Four-wave mixing in a semiconductor optical amplifier: efficiency and the sign of the detuning

1. Fields and conventions

I work with one guided mode and one polarisation. The optical field is proportional to Re{E(z,t) exp[i(k₀z − ω₀t)]}, where ω₀ is the pump frequency and t is the time in a frame moving with the group velocity. I scale E so that |E|² is the guided power.

The envelope holds three waves:

E = E₀ + E₁ exp(+iΩt) + E₂ exp(−iΩt).   (1)

E₀ is the pump. E₁ is the probe, at frequency ω₀ − Ω. E₂ is the conjugate, at ω₀ + Ω. Positive Ω therefore means that the conjugate lies above the pump in frequency, and negative Ω that it lies below.

My premises for the waves are these.
(a) |E₁| and |E₂| are much smaller than |E₀|, and I keep first order in them.
(b) Without the beat, all three waves have the same complex growth coefficient γ(z)/2. This sets gain dispersion and phase mismatch to zero.
(c) There is no distributed loss, so Re γ = g, the mean modal power gain per unit length.
(d) No conjugate enters the amplifier.

The beat between the waves modulates the gain through three channels: m = 1 is carrier density pulsation, m = 2 is carrier heating and m = 3 is spectral hole burning. Channel m changes the power gain by δg_m and the modal index by δn_m. I define its linewidth enhancement factor as

α_m = −(2ω₀/c) δn_m/δg_m

and take it as a real constant. The field growth coefficient then changes by

½δg_m + i(ω₀/c)δn_m = ½(1 − iα_m)δg_m.

The minus sign in this factor belongs to the time convention exp(−iω₀t). The envelope equation follows:

∂E/∂z = ½[γ + Σ_m (1 − iα_m)δg_m] E.   (2)

2. The beat that drives the gain

I multiply (1) by its complex conjugate and collect the terms in exp(−iΩt). To first order there are two of them, pump times conjugated probe and conjugate times conjugated pump:

δP(t) = D exp(−iΩt) + D* exp(+iΩt), with D = E₀E₁* + E₀*E₂.   (3)

The mean power is P = |E₀|² to the same order. Each channel responds linearly, so I write δg_m = d_m exp(−iΩt) + c.c. and look for d_m.

3. Response of the three channels

Carrier density pulsation. Let n be the carrier number per unit length, r the injection rate per unit length and τ_s the carrier lifetime. Each photon added to the mode removes one carrier:

dn/dt = r − n/τ_s − gP/(ħω₀).

I take the carrier-controlled part of the gain as linear in n with slope a, and define the saturation power P_s = ħω₀/(aτ_s). As a further premise, the modulation of the last term contains δP and δg₁, while the modulations δg₂ and δg₃ are left out of it. Multiplying the linearised equation by a gives

dδg₁/dt = −δg₁/τ_s − (g δP + P δg₁)/(P_sτ_s).

For the exp(−iΩt) part the time derivative is a factor −iΩ. Multiplying by P_sτ_s and collecting d₁,

d₁ (P_s + P − iΩP_sτ_s) = −gD.

I can write this as a single relaxation by defining

P₁ = P_s + P,  τ₁ = P_sτ_s/(P_s + P).   (4)

Then d₁ = −gD/[P₁(1 − iΩτ₁)]. The pump shortens the relaxation time and raises the characteristic power by the same factor, so the product P₁τ₁ = P_sτ_s does not depend on the pump.

Carrier heating and spectral hole burning. For these I take as premise a first-order relaxation driven by the modulated stimulated emission:

τ_m dδg_m/dt = −δg_m − g δP/P_m,  m = 2, 3,

with constant positive P_m and τ_m. The exp(−iΩt) part obeys (1 − iΩτ_m)d_m = −gD/P_m. All three channels thus have one form:

d_m = −gD/[P_m(1 − iΩτ_m)].   (5)

4. The source of the conjugate

I insert (1) and (5) into (2) and keep the exp(−iΩt) part. The product of the modulation with the envelope contributes d_mE₀ to first order, so

dE₂/dz = ½γE₂ − ½gDE₀ F(Ω),   (6)

F(Ω) = Σ_m (1 − iα_m)/[P_m(1 − iΩτ_m)].   (7)

While E₂ is still small beside E₁, D is E₀E₁*, and the source in (6) is −½gE₀²E₁*F(Ω). The locally generated conjugate field is therefore proportional to the sum (7).

The exp(+iΩt) part of (2) gives the probe equation. Its complex conjugate is

dE₁*/dz = ½γ*E₁* − ½gDE₀* H(Ω),  H(Ω) = Σ_m (1 + iα_m)/[P_m(1 − iΩτ_m)].   (8)

5. Propagation through the amplifier

I remove the common growth by writing E₂ = E₀u and E₁ = E₀v. Because dE₀/dz = ½γE₀, the terms in γ cancel. Equation (3) becomes D = P(u + v*), and (6) and (8) turn into

du/dz = −½gP F (u + v*),  dv*/dz = −½gP H (u + v*).

The pump power obeys dP/dz = gP by premise (c). With g positive, P rises steadily along the amplifier, and I can use it as the coordinate in place of z:

du/dP = −½F(u + v*),  dv*/dP = −½H(u + v*).   (9)

Adding the two equations removes the α_m, because (1 − iα_m) + (1 + iα_m) = 2. The sum s = u + v* obeys

ds/dP = −K s,  K = Σ_m 1/[P_m(1 − iΩτ_m)].   (10)

The carrier term of K is 1/(P_s + P − iΩP_sτ_s), and the other two terms do not depend on P. Calling their sum κ, I integrate from the pump input power P_in, where s = v*_in by premise (d):

s(P) = v*_in · (P_s + P_in − iΩP_sτ_s)/(P_s + P − iΩP_sτ_s) · exp[−κ(P − P_in)].   (11)

This has the form s = v*_in exp(−ζ), where ζ is the integral of K from P_in to P. I now add the premise |ζ| ≪ 1 and set s = v*_in in the first equation of (9). With P_out the pump output power,

u_out = −½ v*_in J(Ω),  J(Ω) = ∫ F dP from P_in to P_out.   (12)

The carrier part integrates to a logarithm and the two fast parts are constant. With ΔP = P_out − P_in,

J(Ω) = (1 − iα₁) ln[(P_s + P_out − iΩP_sτ_s)/(P_s + P_in − iΩP_sτ_s)] + ΔP Σ_{m=2,3} (1 − iα_m)/[P_m(1 − iΩτ_m)].   (13)

The logarithm takes its principal value: numerator and denominator have positive real parts and the same imaginary part, so their phases differ by less than π/2.

I define the efficiency η as conjugate output power over probe input power. Since |E₂|² = P_out|u_out|² at the output and |E₁|² = P_in|v_in|² at the input,

η(Ω) = (G/4)|J(Ω)|²,  G = P_out/P_in.   (14)

The denominator P_s + P − iΩP_sτ_s changes by ΔP over the whole amplifier. When |Ω|P_sτ_s ≫ ΔP this change is a small fraction of its magnitude, J becomes ΔP·F, and

η(Ω) ≈ (G/4)(ΔP)²|F(Ω)|².   (15)

6. How the efficiency falls with detuning

I first take one channel alone. Its contribution to |F|² is proportional to 1/(1 + x²), with x = |Ω|τ_m. In decibels this is −10 log₁₀(1 + x²), and its slope per decade of x is

x ln 10 · d/dx[−10 log₁₀(1 + x²)] = −10 · 2x²/(1 + x²).

Far below the corner x = 1 the slope tends to zero. Far above it the slope tends to a fall of 20 dB per decade.

These falls do not add up from corner to corner, because the channels are summed and not multiplied. For 1/τ₂ ≪ |Ω| ≪ 1/τ₃, for example, the first two terms decrease as 1/|Ω| while the third stays near (1 − iα₃)/P₃. Beyond all corners, 1 − iΩτ_m tends to −iΩτ_m, and

ΩF(Ω) → Σ_m (α_m + i)/(P_mτ_m).   (16)

The imaginary part is a sum of positive terms, so the limit cannot vanish. At fixed G and ΔP the total efficiency (15) then also falls by 20 dB per decade. The limit is the same for both signs of Ω, so the ratio η(Ω)/η(−Ω) tends to 1.

7. Where the asymmetry comes from

I write L_m = 1 + Ω²τ_m² and expand |F|² as a double sum over channels m and n. The two factors of the cross term are

(1 − iα_m)(1 + iα_n) = 1 + α_mα_n − i(α_m − α_n),

(1 + iΩτ_m)(1 − iΩτ_n) = 1 + Ω²τ_mτ_n + iΩ(τ_m − τ_n).

The real part of their product is

(1 + α_mα_n)(1 + Ω²τ_mτ_n) + Ω(α_m − α_n)(τ_m − τ_n).

The first piece is even in Ω and the second is odd. Subtracting the value at −Ω cancels the even piece and doubles the odd one. Each pair also occurs twice in the double sum, which gives

|F(Ω)|² − |F(−Ω)|² = 4 Σ_{m<n} Ω(α_m − α_n)(τ_m − τ_n)/(P_mP_nL_mL_n).   (17)

A pair contributes when its two members differ both in α and in τ. A single channel gives a symmetric efficiency, and so do several channels with a common α or a common τ. If in every contributing pair the slower channel has the larger α, each contribution is positive for Ω > 0, and the conjugate above the pump is the stronger one.

The sign rule carries over to J. I cut the integral (12) into slices dP. Each slice of each channel is a term of the form (7) with positive weight dP/P_m, so the pair algebra is unchanged. Two carrier slices at different P have different τ₁ but the same α₁, and their odd part vanishes. What remains are pairs of different channels, and the rule holds if the order of the relaxation times is the same at every P in the amplifier.

8. Illustration: a tensile-strained quantum-well amplifier at several THz

I take a model amplifier with tensile-strained wells and all three waves in the same polarisation. In the equations above, the strain acts through g, α_m, P_m and τ_m for that polarisation. The values of the last three are assumed parameters:

carriers: P_s = 10 mW, τ_s = 200 ps, α₁ = 4
carrier heating: P₂ = 600 mW, τ₂ = 0.65 ps, α₂ = 2
spectral hole burning: P₃ = 900 mW, τ₃ = 0.1 ps, α₃ = 0

The pump enters with 0.5 mW and leaves with 10 mW, a gain of 13.0 dB. The detuning is |Ω|/2π = 3 THz.

The corner frequencies 1/(2πτ_m) of the two fast channels are 0.245 THz for heating and 1.59 THz for hole burning. At the output end (4) gives τ₁ = 100 ps, the shortest τ₁ in the amplifier, so the carrier channel is slower than the other two at every P. The detuning lies above all three corners.

The terms of F at the output end, in 1/W, are:

Ω > 0
carriers: real part 0.106, imaginary part 0.0265
heating: real part 0.281, imaginary part 0.113
hole burning: real part 0.244, imaginary part 0.460

Ω < 0
carriers: real part −0.106, imaginary part −0.0266
heating: real part −0.259, imaginary part −0.157
hole burning: real part 0.244, imaginary part −0.460

For Ω > 0 the three real parts add. For Ω < 0 the real parts of the carrier and heating terms are negative and work against that of hole burning.

Equations (13) and (14) give

η(+Ω) = -34.7 dB, conjugate above the pump,
η(−Ω) = -37.1 dB, conjugate below the pump.

The asymmetry is 2.5 dB. Its sign agrees with the rule of section 7, since the assumed α_m decrease from the slowest channel to the fastest.

Equation (17) shows which pairs produce it. Their contributions to |F(Ω)|² − |F(−Ω)|² at the output end are

carriers with heating: 0.00233 W⁻²
carriers with hole burning: 0.103 W⁻²
heating with hole burning: 0.223 W⁻²

In this model the largest part comes from the interference of the two fast channels.

The conjugate above the pump is the stronger one throughout the plotted range of detuning, and its lead is largest somewhat below 1 THz and shrinks towards both ends. The curves are η(+Ω) and η(−Ω) from (13) and (14) against |Ω|/2π, with the pump fixed at 0.5 mW at the input and 10 mW at the output and with the channel parameters listed above. The vertical line marks the detuning of 3 THz used in this section.

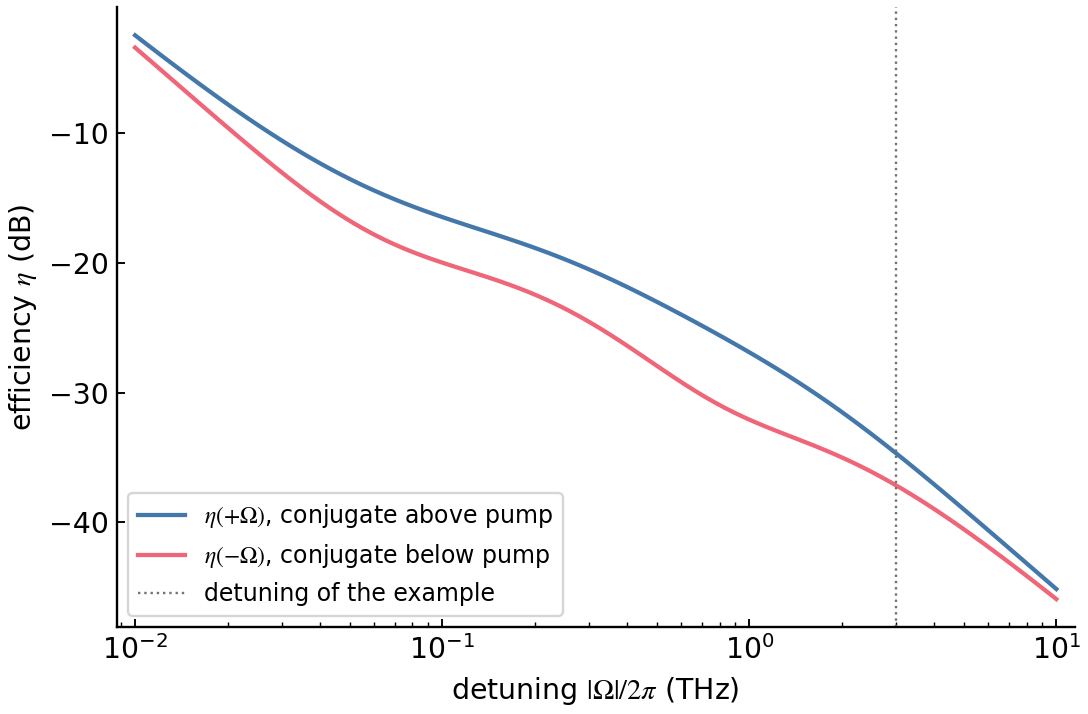

It remains to check the premise |ζ| ≪ 1. Over the whole amplifier |ζ| = 0.0064 for Ω > 0. Keeping the full s(P) of (11) in the first equation of (9) and integrating numerically changes η(+Ω) by 0.24 percent. For the stated parameters the model amplifier thus converts the probe with an efficiency of -34.7 dB upward in frequency and -37.1 dB downward.